# How much does orbital overlap change the shape parameter of Na₃ and Na₄?

I describe small sodium clusters with one s orbital and one electron per atom. All nearest neighbours have the same hopping integral $-h$ with $h>0$, and the on-site energy is zero. The $p$-th moment of the levels, $\mu_p=\frac1N\sum_k E_k^p$, is then a sum over closed $p$-step hopping paths, averaged over the $N$ atoms. From the moments I form

$$s=\frac{\mu_4}{\mu_2^2}-\frac{\mu_3^2}{\mu_2^3}-1=\left(\frac{b_2}{b_1}\right)^2,$$

where $b_1,b_2$ are the first two off-diagonal recursion coefficients. This gives 0 for a dimer, 1/2 for the infinite chain and 5/4 for the square lattice.

My path counting treats orbitals on neighbouring atoms as orthogonal. Where exactly does that enter, and what does a small overlap do to $s$ for the possible shapes of Na₃ and Na₄?

---

## Answer

To first order in the overlap $\sigma$ between neighbours,

$$\boxed{\frac{\delta s}{s}=2\sigma\,(a_1-2a_2)}$$

where $a_1,a_2$ are diagonal recursion coefficients of the neighbour matrix. Among the six shapes below, this term is nonzero for the Na₄ rhombus alone. With an assumed $\sigma=0.1$ it raises the rhombus's $s$ by 34.3 %.

### Where orthogonality enters

Let $A_{ij}=1$ for nearest neighbours and 0 otherwise, so that $H=-hA$. Give every neighbour pair the same overlap, so that $S=1+\sigma A$. The levels follow from $Hc=ESc$, and therefore

$$\mu_p=\frac1N\,\mathrm{Tr}\,(S^{-1}H)^p .$$

For $S=1$ this is $(-h)^p m_p$, where $m_p=\mathrm{Tr}A^p/N$ is the number of closed $p$-step walks per atom. That is the step which needs orthogonality. With $S^{-1}=1-\sigma A+\dots$, each hop can carry extra overlap steps, so walks longer than $p$ enter $\mu_p$.

Since $S$ and $H$ commute, each eigenvalue $x$ of $A$ gives one level:

$$E=-\frac{h\,x}{1+\sigma x}.$$

### The first correction

Put $y=-E/h=x-\sigma x^2+O(\sigma^2)$. Because $m_1=0$, the mean of $y$ is $-\sigma m_2$. It is no longer zero, so $s$ must now be formed from central moments. To first order these are

$$\begin{aligned}
v_2&=m_2-2\sigma m_3,\\
v_3&=m_3-3\sigma(m_4-m_2^2),\\
v_4&=m_4-4\sigma(m_5-m_2m_3).
\end{aligned}$$

The factor $-h$ cancels in $s=v_4/v_2^2-v_3^2/v_2^3-1$. Expanding gives

$$\delta s=\sigma\left[-\frac{4m_5}{m_2^2}-\frac{2m_3}{m_2}+\frac{10\,m_3m_4}{m_2^3}-\frac{6\,m_3^3}{m_2^4}\right].$$

Now write the moments as walks on the recursion chain of the level distribution of $A$, with $a_0=m_1=0$:

$$\begin{aligned}
m_2&=b_1^2,\qquad m_3=b_1^2a_1,\qquad m_4=b_1^2(a_1^2+b_1^2+b_2^2),\\
m_5&=b_1^2(a_1^3+2a_1b_1^2+2a_1b_2^2+a_2b_2^2).
\end{aligned}$$

On insertion, the terms in $a_1^3/b_1^2$ cancel, and so do those in $a_1$ alone. What remains is $\sigma(2a_1-4a_2)\,b_2^2/b_1^2$, which is the boxed formula.

### Which shapes feel it

**Triangle and tetrahedron.** Here $A$ has two distinct eigenvalues, so $s=0$. Overlap moves the two levels but leaves two of them, so $s$ stays 0 to all orders.

**Linear Na₃, linear Na₄ and square.** These have no closed walks of odd length, so the eigenvalues come in pairs $\pm x$. Reversing the sign of $\sigma$ then turns the set of $y$ values into its negative, which leaves $s$ unchanged. Hence $s$ is even in $\sigma$, and the first-order term vanishes.

**Rhombus.** This is a square with one diagonal bond of the same strength. It has triangles and more than two distinct levels. Its walk counts give $a_1=1.20$ and $a_2=-0.257$, so both terms of $a_1-2a_2$ are positive and $s$ rises.

### Size in Na₃ and Na₄

The last column uses the levels $-hx/(1+\sigma x)$ without expansion, at the assumed $\sigma=0.1$.

| Shape | $s$, no overlap | $s$, first order | $s$, unexpanded |
|---|---|---|---|
| Na₃ triangle | 0 | 0 | 0 |
| Na₃ linear | 0.500 | 0.500 | 0.471 |
| Na₄ tetrahedron | 0 | 0 | 0 |
| Na₄ rhombus | 0.424 | 0.569 | 0.551 |
| Na₄ linear | 0.556 | 0.556 | 0.552 |
| Na₄ square | 1 | 1 | 0.868 |

Now compare the rhombus with linear Na₄. Without overlap, the rhombus has the smaller $s$ by 0.132. The first-order values reverse that order. The unexpanded values keep it, but the gap shrinks to 0.00122. The first-order values therefore cannot be used to rank these two shapes at this overlap.

The shape parameter $s$ is plotted against the overlap $\sigma$ for the rhombus and linear Na₄, with equal bonds in each shape. The unexpanded curves cross just above the assumed $\sigma=0.1$, whereas the first-order line of the rhombus meets the curve of linear Na₄ already below it.

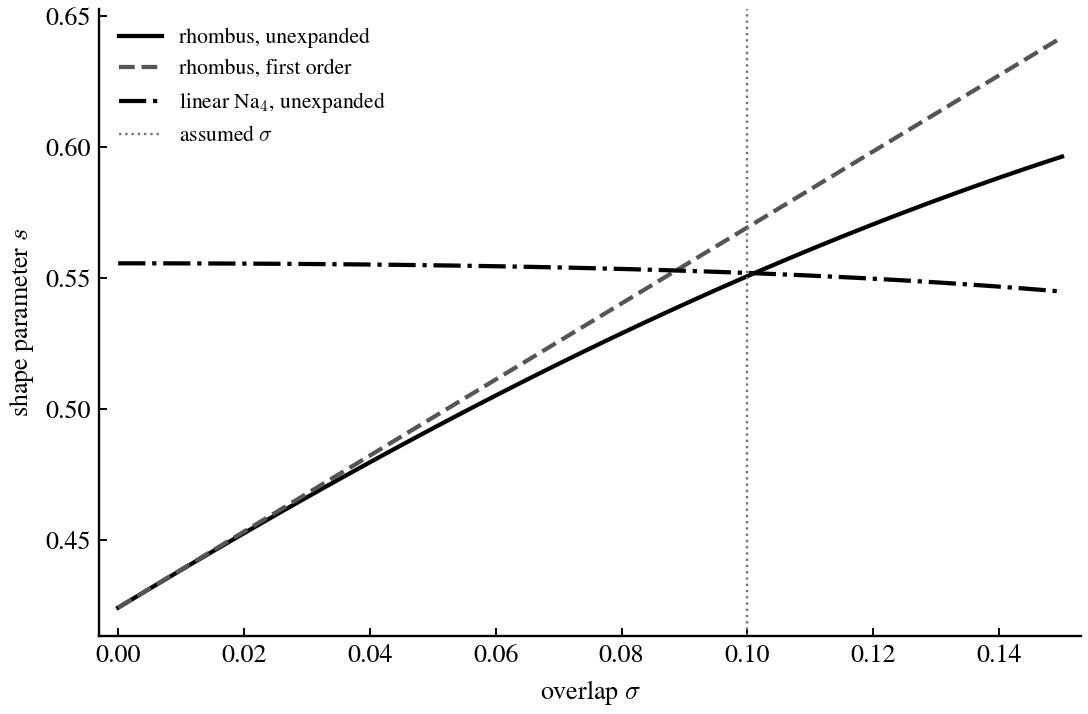

### Does this change the order in band energy?

To compare shapes at equal level width, use the band energy per atom, measured from the mean level $\bar E$ and divided by the rms width $w$:

$$\beta=\frac{1}{Nw}\sum_{\text{electrons}}(\bar E-E).$$

A larger $\beta$ means a lower band energy relative to the mean level at equal width. I keep the same $\sigma$ for all shapes.

- **Half filling, Na₄ with four electrons.** Linear Na₄ and the square both have $\mu_3=0$ without overlap, so $s$ is what separates them through the fourth moment. The chain, with the smaller $s$, has $\beta=0.913$ against 0.707 for the square. With overlap the values are 0.906 and 0.700, so the chain keeps the larger $\beta$.
- **Low filling, Na₃⁺ with two electrons.** The triangle has $\beta=0.943$ with or without overlap, because its lowest level holds one third of the states and so lies $\sqrt2\,w$ below the mean. Linear Na₃⁺ goes from 0.816 to 0.775, so the triangle's lead grows.

A small $s$ does not decide between shapes of different skewness. The tetrahedron has $s=0$, yet with four electrons and no overlap its $\beta$ is 0.577, below that of the square. Compare $s$ at equal $\mu_2$ and $\mu_3$.

These numbers belong to the one-orbital model with equal bonds and the assumed overlap. For another small $\sigma$, the first-order shift of the rhombus is $\delta s=1.45\,\sigma$.